# Binding energy per electron of tin in the Thomas–Fermi model

## Problem

A neutral tin atom consists of a nucleus of charge $Ze$ and $Z$ electrons, with $Z=50$. Its ground-state energy $E$ is measured from the state in which all electrons are at rest, infinitely far from the nucleus and from each other. The total binding energy is then $-E$, and the **binding energy per electron** is

$$\varepsilon_b=-\frac{E}{Z}.$$

Find $\varepsilon_b$ in the Thomas–Fermi model, which is defined by four premises.

1. The nucleus is a fixed point charge at the origin, and the electrons are nonrelativistic.
2. The electrons are described by a spherical number density $n(r)\ge 0$. At each point their kinetic energy per volume is that of a uniform Fermi gas of the same density, at zero temperature and with two spin states.
3. The electrons repel each other through the classical electrostatic energy of this density. Exchange and correlation are not included.
4. The ground state is the density that minimises the total energy subject to $\int n\,d^3r=Z$. The number $Z$ may be varied continuously.

**Data.** We use SI electrostatics with the abbreviation $\kappa=e^2/4\pi\varepsilon_0$, and $m_e$ is the electron mass.

| Quantity | Symbol | Value |
|---|---|---|
| Atomic number of Sn | $Z$ | 50 |
| Coulomb constant | $\kappa$ | 1.43996 eV nm |
| Kinetic constant | $\hbar^2/m_e$ | 0.076200 eV $\text{nm}^2$ |
| Bohr radius | $a_0=\hbar^2/m_e\kappa$ | 0.052918 nm |
| Hartree energy | $E_h=\kappa/a_0$ | 27.2114 eV |

**Tasks.**

- **(a)** Reduce the minimisation to an equation for a screening function $\chi(x)$ that does not contain $Z$, and find the length scale $b$ of the atom.
- **(b)** Show that $E\propto Z^{7/3}$, and express the coefficient through the initial slope $\chi'(0)$.
- **(c)** Compute $\chi'(0)$.
- **(d)** Evaluate $E$ and $\varepsilon_b$ for tin.
- **(e)** Split $E$ into kinetic, electron–nucleus and electron–electron parts, and check that they add up to the result of (b).
- **(f)** Check the number found in (d) with an upper and a lower variational bound.

## Solution

### (a) The Thomas–Fermi equation

A uniform gas with two spin states, filled up to the wave number $k_F$, has the density $n=k_F^3/3\pi^2$. Its Fermi energy is therefore

$$\varepsilon_F(n)=\frac12\,\frac{\hbar^2}{m_e}\,(3\pi^2n)^{2/3}.$$

The average of $k^2$ over the Fermi sphere is $\tfrac35k_F^2$, so the mean kinetic energy per electron is $\tfrac35\varepsilon_F$. With premises 1 to 3, the energy $E=T+V_{ne}+V_{ee}$ is

$$E[n]=\frac35\int n\,\varepsilon_F(n)\,d^3r-Z\kappa\int\frac{n}{r}\,d^3r+\frac{\kappa}{2}\iint\frac{n(r)\,n(r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r'. \tag{1}$$

We fix the electron number with a Lagrange multiplier $\mu$, the chemical potential. Since $n\varepsilon_F\propto n^{5/3}$, the derivative of $\tfrac35n\varepsilon_F$ with respect to $n$ is $\varepsilon_F$. At the minimum,

$$\frac{\delta E}{\delta n}=\varepsilon_F(n)+U(r)=\mu \tag{2}$$

wherever $n>0$, and $n=0$ wherever $U\ge\mu$. Here $U$ is the potential energy of an electron in the field of the nucleus and the cloud:

$$U(r)=-\frac{Z\kappa}{r}+\kappa\int\frac{n(r')}{|\mathbf r-\mathbf r'|}\,d^3r'.$$

**The chemical potential of the neutral atom.** By Newton's shell theorem, the electrons inside the radius $r$ act as if they were at the origin, and a shell at $r'>r$ contributes in proportion to $1/r'$. Neutrality makes the net charge inside $r$ equal and opposite to the electron charge outside, so

$$U(r)=-\kappa\int_{r'>r}n(r')\left(\frac1r-\frac1{r'}\right)d^3r'. \tag{3}$$

Thus $U\le0$, and $rU\to0$ at infinity. If $\mu$ were positive, Eq. (2) would give a constant nonzero density far away and an infinite number of electrons. If $\mu$ were negative, the cloud would end at a finite radius $R$, where $\varepsilon_F=0$ and hence $U(R)=\mu<0$. But Eq. (3) gives $U(R)=0$ when no electrons lie outside $R$. Both cases are excluded, and

$$\mu=0.$$

**Dimensionless form.** Define the screening function $\chi$ by

$$U(r)=-\frac{Z\kappa}{r}\,\chi(x),\qquad x=\frac rb,$$

with a length $b$ still to be chosen. Primes on $\chi$ denote derivatives with respect to $x$. For $r>0$, Poisson's equation reads $\nabla^2U=-4\pi\kappa n$, and $\nabla^2U=r^{-1}\,d^2(rU)/dr^2$. This gives

$$n=\frac{Z}{4\pi b^3}\,\frac{\chi''}{x},\qquad\text{that is,}\qquad 4\pi r^2n\,dr=Z\,x\chi''\,dx. \tag{4}$$

Equation (2) with $\mu=0$ gives a second expression for the same density:

$$n=\frac{1}{3\pi^2}\left(\frac{2Z\chi}{a_0\,b\,x}\right)^{3/2}.$$

Equating the two, we obtain

$$\chi''=\frac{4}{3\pi}\,Z^{1/2}\left(\frac{2b}{a_0}\right)^{3/2}\frac{\chi^{3/2}}{x^{1/2}}.$$

We choose $b$ to make the prefactor equal to one:

$$b=\frac12\left(\frac{3\pi}{4}\right)^{2/3}a_0\,Z^{-1/3}=0.88534\;a_0\,Z^{-1/3}. \tag{5}$$

The result is the Thomas–Fermi equation, with boundary values that follow from Eq. (3):

$$\chi''=\frac{\chi^{3/2}}{x^{1/2}},\qquad\chi(0)=1,\qquad\chi(\infty)=0. \tag{6}$$

This problem has no more than one solution. The difference of two solutions would vanish at both ends and have a second derivative of its own sign, so it could have neither a positive maximum nor a negative minimum. Since Eq. (6) does not contain $Z$, one function $\chi$ describes every neutral atom of the model.

We need two more properties of $\chi$. First, it is positive at every finite $x$: a zero of a non-negative function would have $\chi'=0$ as well, and Eq. (6) would then force $\chi$ to vanish identically. Second, it is convex and decreasing, so $x|\chi'(x)|\le2\chi(x/2)$, and both $\chi'$ and $x\chi'$ tend to zero at infinity. Equation (4) then returns the right electron number:

$$\int n\,d^3r=Z\int_0^\infty x\chi''\,dx=Z\,\bigl[x\chi'-\chi\bigr]_0^\infty=Z.$$

### (b) The energy from the initial slope

**Scaling.** By Eq. (4), the density is $Z/b^3$ times a fixed function of $r/b$. Insert this form into Eq. (1). The kinetic term is proportional to $Z^{5/3}/b^2$, and both Coulomb terms are proportional to $Z^2/b$. With $b\propto Z^{-1/3}$, all three scale as $Z^{7/3}$. Along the sequence of neutral atoms, therefore,

$$E\propto Z^{7/3},\qquad\frac{dE}{dZ}=\frac73\,\frac EZ. \tag{7}$$

**The same derivative from the functional.** A change of $Z$ alters Eq. (1) in two ways: through the explicit factor $Z$ in $V_{ne}$, and through the change of the density. Hence

$$\frac{dE}{dZ}=-\kappa\int\frac nr\,d^3r+\int\frac{\delta E}{\delta n}\,\frac{\partial n}{\partial Z}\,d^3r.$$

The second term vanishes because $\delta E/\delta n=\mu=0$. The electron charge that is added to keep the atom neutral thus costs no energy to first order. The first term contains the sum of $1/r$ over all electrons, which Eq. (4) turns into a boundary value:

$$\int\frac nr\,d^3r=\frac Zb\int_0^\infty\chi''\,dx=-\frac Zb\,\chi'(0). \tag{8}$$

The slope $\chi'(0)$ is finite, since $\chi''\simeq x^{-1/2}$ is integrable at the origin, and it is negative. We write $B=-\chi'(0)$ for its magnitude. Then

$$\frac{dE}{dZ}=\frac{Z\kappa}{b}\,\chi'(0)=-\frac{Z\kappa}{b}\,B.$$

Comparison with Eq. (7) gives the energy:

$$\boxed{E=\frac37\,\frac{Z^2\kappa}{b}\,\chi'(0)} \tag{9}$$

With $b$ from Eq. (5) and $\kappa/a_0=E_h$, this becomes

$$E=-C\,Z^{7/3}E_h,\qquad\varepsilon_b=C\,Z^{4/3}E_h,\qquad C=\frac67\left(\frac{4}{3\pi}\right)^{2/3}B. \tag{10}$$

### (c) Computing the slope

**Reduction to first order.** If $\chi(x)$ solves the differential equation in (6), so does $\lambda^3\chi(\lambda x)$ for any $\lambda>0$. This symmetry lets us lower the order of the equation by passing to Majorana's variables, two combinations that the rescaling leaves unchanged:

$$t=\left(\frac{x^3\chi}{144}\right)^{1/6},\qquad u=-\left(\frac{16}{3}\right)^{1/3}\frac{\chi'}{\chi^{4/3}}.$$

The definitions imply $x\chi'/\chi=-3t^2u$. Differentiating them and eliminating $\chi''$ with Eq. (6) gives

$$x\frac{dt}{dx}=\frac t2\,(1-t^2u),\qquad x\frac{du}{dx}=4t\,(tu^2-1). \tag{11}$$

The ratio of these two equations no longer contains $x$:

$$(1-t^2u)\,\frac{du}{dt}=8\,(tu^2-1). \tag{12}$$

At the nucleus $t=0$ and $\chi=1$, so the slope we want is

$$B=\left(\frac{3}{16}\right)^{1/3}u\big|_{t=0}.$$

For the other end we use Sommerfeld's asymptotic law: a positive solution that decays at infinity approaches the particular solution $144/x^3$, both in value and in slope. In the new variables, $x\to\infty$ is the point $t=1$, $u=1$.

**Series about the far end.** Put $\tau=1-t$ and expand

$$u=\sum_{m=0}^\infty u_m\tau^m,\qquad u^2=\sum_{m=0}^\infty c_m\tau^m,\qquad c_m=\sum_{k=0}^m u_ku_{m-k},$$

with $u_0=1$. In terms of $\tau$, Eq. (12) reads

$$\frac{du}{d\tau}-\frac12(1-\tau)^2\,\frac{d(u^2)}{d\tau}=8-8(1-\tau)\,u^2.$$

The terms of order $\tau^0$ cancel. The terms of order $\tau^m$, for $m\ge1$, require

$$(m+1)(c_{m+1}-2u_{m+1})=2(m+8)\,c_m-(m+15)\,c_{m-1}. \tag{13}$$

For $m=1$ this is $u_1^2-18u_1+8=0$, with the roots $9\pm\sqrt{73}$. To choose between them, linearise the first of Eqs. (11):

$$x\frac{d\tau}{dx}\simeq-\frac12(2-u_1)\,\tau.$$

For $\tau$ to vanish as $x\to\infty$ we need $u_1<2$, so

$$u_1=9-\sqrt{73}=0.455996.$$

For $m\ge2$, the coefficient $u_{m+1}$ cancels from the left side of Eq. (13), and what remains is linear in $u_m$. Solving for it gives

$$u_m=\frac{(m+15)\,c_{m-1}+(m+1)\,d_m-2(m+8)\,s_m}{4(m+8)-2(m+1)\,u_1}, \tag{14}$$

where

$$s_m=\sum_{k=1}^{m-1}u_ku_{m-k},\qquad d_m=\sum_{k=2}^{m-1}u_ku_{m+1-k},$$

and an empty sum is zero. The right side of Eq. (14) is built from earlier coefficients, so we can work upward in $m$. The next three are $u_2=0.30446$, $u_3=0.22218$ and $u_4=0.16821$.

**Summation.** The nucleus is at $\tau=1$, where $u$ is the sum of all the coefficients. We add the terms up to $m=M$ and estimate the rest as a geometric series with the last ratio, $\rho_M=u_M/u_{M-1}$:

$$B_M=\left(\frac3{16}\right)^{1/3}\left[\,\sum_{m=0}^Mu_m+\frac{u_M\,\rho_M}{1-\rho_M}\right].$$

| $M$ | $\sum_{m=0}^M u_m$ | $\rho_M$ | $B_M$ |
|---|---|---|---|
| 10 | 2.61411 | 0.7954 | 1.58455 |
| 20 | 2.75597 | 0.8064 | 1.58788 |
| 30 | 2.77230 | 0.8115 | 1.58806 |
| 40 | 2.77432 | 0.8147 | 1.58807 |

The last two estimates differ by less than one part in $10^4$. We adopt the last one:

$$\chi'(0)=-B=-1.58807.$$

Equation (10) then gives, for any neutral atom of the model,

$$E=-0.7687\;Z^{7/3}E_h=-20.92\;Z^{7/3}\ \text{eV}. \tag{15}$$

### (d) Numbers for tin

With $Z^{1/3}=3.6840$, the length scale of Eq. (5) is

$$b=\frac{0.88534\times0.052918\ \text{nm}}{3.6840}=0.012717\ \text{nm}.$$

The Coulomb energy of one electron at this distance from the bare nucleus has the magnitude

$$\frac{Z\kappa}{b}=\frac{50\times1.43996\ \text{eV nm}}{0.012717\ \text{nm}}=5.6615\ \text{keV}.$$

Dividing Eq. (9) by $-Z$ gives the binding energy per electron:

$$\varepsilon_b=\frac37\,B\,\frac{Z\kappa}{b}=\frac37\times1.58807\times5.6615\ \text{keV}=3.853\ \text{keV}.$$

Equation (10) gives the same value in hartrees. With $Z^{4/3}=184.20$,

$$\varepsilon_b=0.7687\times184.20\;E_h=141.6\;E_h.$$

The energy of the whole atom is

$$E=-Z\varepsilon_b=-192.7\ \text{keV}=-7080\;E_h.$$

Equation (8) shows where the power $Z^{4/3}$ comes from. The mean inverse radius per electron is $\langle1/r\rangle=B/b$, so

$$\varepsilon_b=\frac37\,Z\kappa\,\langle1/r\rangle.$$

One power of $Z$ is the nuclear charge, and the remaining $Z^{1/3}$ is the contraction of the cloud. For tin, $\langle1/r\rangle^{-1}=0.00801$ nm.

### (e) The three parts of the energy

We now evaluate Eq. (1) term by term. To prepare for part (f), we do this for any decreasing convex function $\phi(x)$ with $\phi(0)=1$ and $\phi(\infty)=0$ for which the integrals converge. Putting $\phi$ in place of $\chi$ in Eq. (4) defines a non-negative density with $Z$ electrons. The unit of energy is

$$W=\frac{Z^2\kappa}{b},$$

which is 283.1 keV for tin.

With $b$ from Eq. (5), the local Fermi energy of this density is $(Z\kappa/b)(\phi''/x)^{2/3}$. The potential energy of an electron in the field of the cloud alone is $Z\kappa(1-\phi)/r$. Integrating with the weight $Zx\phi''\,dx$ gives

$$T=\frac35W\int_0^\infty x^{1/3}(\phi'')^{5/3}\,dx,\qquad V_{ne}=W\phi'(0), \tag{16}$$

$$V_{ee}=\frac W2\int_0^\infty(1-\phi)\,\phi''\,dx=\frac W2\int_0^\infty(\phi')^2\,dx. \tag{17}$$

The last step is an integration by parts. Its boundary term vanishes because $1-\phi=0$ at the origin and $\phi'\to0$ at infinity.

For the ground state, $\phi=\chi$, Eq. (6) reduces these expressions to $T=\tfrac35WI$, $V_{ne}=-WB$ and $V_{ee}=\tfrac12WK$, with

$$I=\int_0^\infty\frac{\chi^{5/2}}{x^{1/2}}\,dx,\qquad K=\int_0^\infty(\chi')^2\,dx.$$

Two relations fix these integrals. Multiplying Eq. (6) by $\chi$ and integrating by parts gives

$$I=B-K.$$

Equation (6) also implies the identity

$$\frac{d}{dx}\left[x(\chi')^2-\frac45\,x^{1/2}\chi^{5/2}\right]=(\chi')^2-\frac25\,\frac{\chi^{5/2}}{x^{1/2}}.$$

The bracket vanishes at the origin, and by Sommerfeld's law it vanishes at infinity. Integration therefore gives $K=\tfrac25I$. Together the two relations yield $I=\tfrac57B$ and $K=\tfrac27B$, and the energy divides as follows.

| Part | Formula | Sn atom (keV) | Per electron (keV) |
|---|---|---|---|
| $T$ | $\tfrac37BW$ | 192.7 | 3.853 |
| $V_{ne}$ | $-BW$ | -449.5 | -8.991 |
| $V_{ee}$ | $\tfrac17BW$ | 64.2 | 1.284 |
| $E$ | $-\tfrac37BW$ | -192.7 | -3.853 |

The sum reproduces Eq. (9), this time without differentiating with respect to $Z$. The parts also satisfy the virial relation $T=-\tfrac12(V_{ne}+V_{ee})$. Hence $E=-T$: the binding energy per electron equals the mean kinetic energy per electron.

The table also separates $\varepsilon_b$ from the mean one-electron energy. Adding kinetic energy and $U$ over all electrons counts the repulsion twice:

$$T+\int nU\,d^3r=E+V_{ee}=-\frac27BW=\frac23E.$$

In the model tin atom, an electron therefore lies on average $\tfrac23\varepsilon_b=2.569$ keV below the zero of energy, while the highest occupied level lies at $\mu=0$.

### (f) Variational bounds

Two minimum principles enclose $B$ without using the series of part (c). For both we take the trial function

$$\phi=(1+\alpha\sqrt x)\,e^{-\alpha\sqrt x},\qquad\phi'=-\frac{\alpha^2}{2}\,e^{-\alpha\sqrt x},\qquad\phi''=\frac{\alpha^3}{4\sqrt x}\,e^{-\alpha\sqrt x},$$

with a free parameter $\alpha>0$. It is decreasing and convex and has the required boundary values. The substitution $s=\alpha\sqrt x$ gives $\int_0^\infty(\phi')^2dx=\alpha^2/8$.

**Lower bound on $B$.** Equations (16) and (17) give the energy of the trial density:

$$\frac{E_\phi}{W}=A\alpha^4-\frac{\alpha^2}{2}+\frac{\alpha^2}{16}=A\alpha^4-\frac7{16}\alpha^2,\qquad A=\frac{18}{25}\,4^{-5/3}.$$

This is smallest at $A\alpha^2=\tfrac7{32}$. By premise 4, it cannot lie below the ground-state value $E/W=-\tfrac37B$, so

$$B\ge\frac73\,\frac{(7/16)^2}{4A}=1.5631.$$

**Upper bound on $B$.** Consider the functional

$$J[\phi]=\int_0^\infty\left[\frac12(\phi')^2+\frac25\,\frac{\phi^{5/2}}{x^{1/2}}\right]dx$$

on non-negative functions with $\phi(0)=1$ and $\phi(\infty)=0$. Its Euler–Lagrange equation is Eq. (6), and its integrand is convex in $\phi$ and $\phi'$. It therefore takes its minimum at $\phi=\chi$, where the integrals of part (e) give

$$J[\chi]=\frac12K+\frac25I=\frac37B.$$

For the trial function,

$$J[\phi]=\frac{\alpha^2}{16}+\frac{4G}{5\alpha},\qquad G=\int_0^\infty(1+s)^{5/2}e^{-5s/2}\,ds=1.08154.$$

This is smallest at $\alpha=2\left(\tfrac45G\right)^{1/3}$, where it equals $3\alpha^2/16$. Since $J[\phi]\ge J[\chi]$,

$$B\le\frac74\left(\frac45\,G\right)^{2/3}=1.5890.$$

Multiplying both bounds by $\tfrac37Z\kappa/b$ gives, for tin,

$$3.793\ \text{keV}\le\varepsilon_b\le3.856\ \text{keV}.$$

The value from part (d) lies inside this interval, less than one part in a thousand below its upper end.

Compared with the series result $\varepsilon_b=3.853$ keV for tin, $Z=50$, the upper bound $(Z\kappa/b)\,J[\phi]$ lies higher and the lower bound $-E_\phi/Z$ lies lower at every value of the trial parameter $\alpha$ in the plot. The upper curve almost touches the series value at its minimum, $\alpha=1.91$. The lower curve peaks at $\alpha=1.75$, where it still falls short by 1.6 percent.

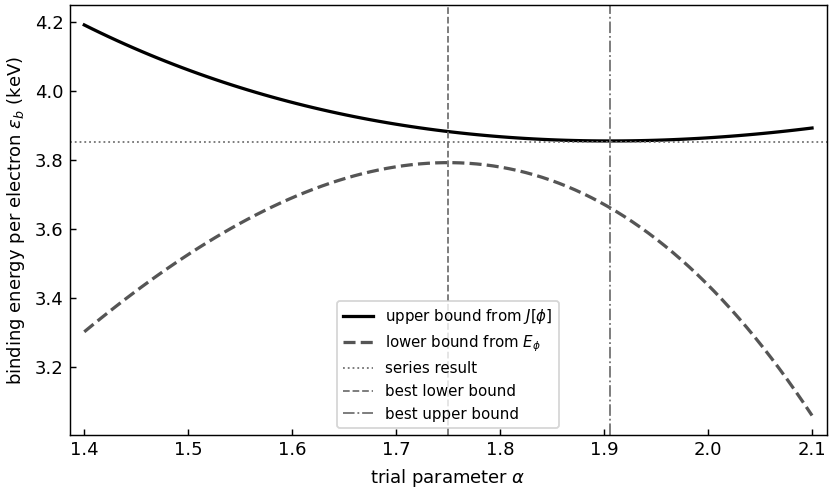

## Answer

Under premises 1 to 4, a neutral atom has the energy

$$E=\frac37\,\frac{Z^2\kappa}{b}\,\chi'(0)=-0.7687\;Z^{7/3}E_h.$$

For tin, $Z=50$, the Thomas–Fermi model gives a total binding energy of 192.7 keV and a binding energy per electron of

$$\boxed{\varepsilon_b=141.6\;E_h=3.85\ \text{keV}}$$